# Die kill ratio and per-pit kill probability: solution key

## Problem

A model wafer of SiC diodes carries epitaxial pits at a density $D$ = 12 cm⁻². Each die has an active area $A_1$ = 25 mm². Inspection sorts the dies into clean ones (no pit) and defective ones (at least one pit). The made-up yield readings are $Y_\text{clean}$ = 0.90 and $Y_\text{defective}$ = 0.65. All results belong to this model, whose premises are:

1. The number $N$ of pits on a die of area $A$ is Poisson distributed with mean $u=DA$, and inspection finds every pit.
2. Each pit kills its die independently, with a probability $k$ that does not depend on $A$ or $D$.
3. A die survives all other causes of failure with probability $Y_0$, independently of its pits.
4. The readings are taken as probabilities, without sampling error.

Find (a) $k$; (b) the pit-limited yield $Y_\text{pit}$, the probability that no pit kills, for a diode of area $A_2$ = 50 mm²; (c) the highest pit density $D_*$ at which this larger diode reaches a pit-limited yield $Y_*$ = 0.80.

The mean pit counts are $u_1=DA_1$ = 3 and $u_2=DA_2$ = 6.

## A wrong attempt

**This attempt is wrong, and so are its three answers.**

**Line 1.** The die kill ratio is $K=1-Y_\text{defective}/Y_\text{clean}$ = 0.278.

**Line 2.** "This is the probability that a pit kills, so $k=K$ = 0.278."

**Line 3.** A die with $n$ pits survives them with probability $(1-k)^n$, so

$$Y_\text{pit}=\sum_{n=0}^{\infty}\frac{e^{-u}u^n}{n!}(1-k)^n=e^{-ku}. \tag{1}$$

**Line 4.** "The larger diode has $Y_\text{pit}=e^{-Ku_2}$ = 0.189, and it needs $D_*=-\ln Y_*/(KA_2)$ = 1.61 cm⁻²."

## The symptom

Apply the answer to the dies that were inspected. A fraction $e^{-u_1}$ = 0.0498 of them is clean, so their overall yield is the weighted mean

$$Y=e^{-u_1}Y_\text{clean}+(1-e^{-u_1})\,Y_\text{defective}, \tag{2}$$

which equals 0.662. A weighted mean must lie between the two readings.

By premise 3, $Y_0=Y_\text{clean}$, so the attempt predicts $Y=Y_\text{clean}e^{-Ku_1}$ = 0.391. This is below the yield 0.65 of the defective dies, the worse of the two groups. The attempt contradicts its own data.

## The faulty line

Line 2 is at fault. Line 1 is a definition, Line 3 follows from the premises, and Line 4 inherits the error.

The ratio $K$ refers to a defective **die**, whereas $k$ refers to one **pit**. Here a defective die carries on average $u_1/(1-e^{-u_1})$ = 3.16 pits, and a fraction $1-u_1e^{-u_1}/(1-e^{-u_1})$ = 0.843 of the defective dies carries two or more. Their combined effect is already contained in $K$. Putting $K$ into the exponent of (1) counts the multiplicity of pits a second time.

## The mended derivation

Condition on $N\ge 1$ by dropping the $n=0$ term of (1) and dividing by $P(N\ge1)=1-e^{-u}$:

$$Y_\text{defective}=\frac{Y_0}{1-e^{-u}}\sum_{n=1}^{\infty}\frac{e^{-u}u^n}{n!}(1-k)^n=Y_0\,\frac{e^{-ku}-e^{-u}}{1-e^{-u}}.$$

Division by $Y_\text{clean}=Y_0$ removes the other causes of failure:

$$K=\frac{1-e^{-ku}}{1-e^{-u}}. \tag{3}$$

Thus $K$ is the probability that at least one pit kills, given that at least one is present. Solving for $k$ gives

$$k=-\frac{1}{u}\ln\!\left[1-K\,(1-e^{-u})\right]. \tag{4}$$

**(a)** With $u=u_1$, equation (4) gives $k$ = **0.102**.

**(b)** The larger diode has $Y_\text{pit}=e^{-ku_2}$ = **0.542**.

**(c)** The highest density is $D_*=-\ln Y_*/(kA_2)$ = **4.37 cm⁻²**.

As a check, $Y_\text{clean}e^{-ku_1}$ = 0.662, in agreement with (2).

## The size of the error

For $u>0$, the function $f(k)=1-e^{-ku}$ is strictly concave and $f(0)=0$. Hence $f(k)>kf(1)$ for $0<k<1$, which by (3) means $K>k$: the slip overstates the kill probability.

How small must a die be for its kill ratio $K$ to stand in for $k$? The plot shows $K$ from (3) against the die area, at fixed $D$ = 12 cm⁻² and $k$ = 0.102. The curve stays close to $k$ only well below $A=1/D$ = 8.33 mm², where a defective die rarely carries more than one pit; it has already reached 0.278 at the inspected area $A_1$ and approaches 1 for very large dies.

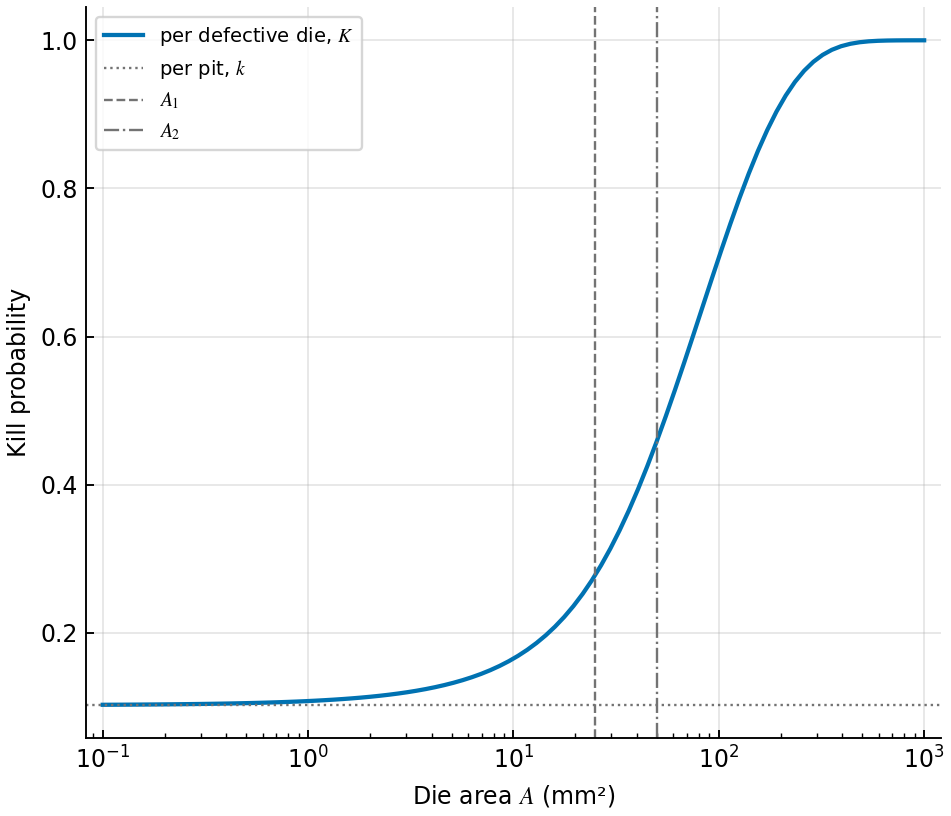

Expanding the numerator and denominator of (3) for small $u$ gives

$$\frac{K}{k}=1+\frac{(1-k)\,u}{2}+O(u^2).$$

So $K\to k$ as $u\to0$. As $u\to\infty$, both exponentials in (3) vanish and $K\to1$ for any $k>0$. At the given density and the $k$ found in (a), the same pits produce different kill ratios on different die sizes:

| Area (mm²) | $u$ | $K$ | $K/k$ |
|---|---|---|---|
| 1 | 0.120 | 0.108 | 1.05 |
| 5 | 0.600 | 0.132 | 1.29 |
| 25 | 3 | 0.278 | 2.72 |
| 50 | 6 | 0.459 | 4.50 |

The attempt used the ratio read at $A_1$, so its error factor is $r=K/k$ = 2.72. It multiplies the kill probability by $r$, raises the pit-limited yield to the power $r$, and divides the permitted density by $r$:

| Quantity | Wrong | Correct | Wrong/correct |
|---|---|---|---|
| (a) Kill probability per pit | 0.278 | 0.102 | 2.72 |
| (b) $Y_\text{pit}$ at $A_2$ | 0.189 | 0.542 | 0.349 |
| (c) $D_*$ (cm⁻²) | 1.61 | 4.37 | 0.368 |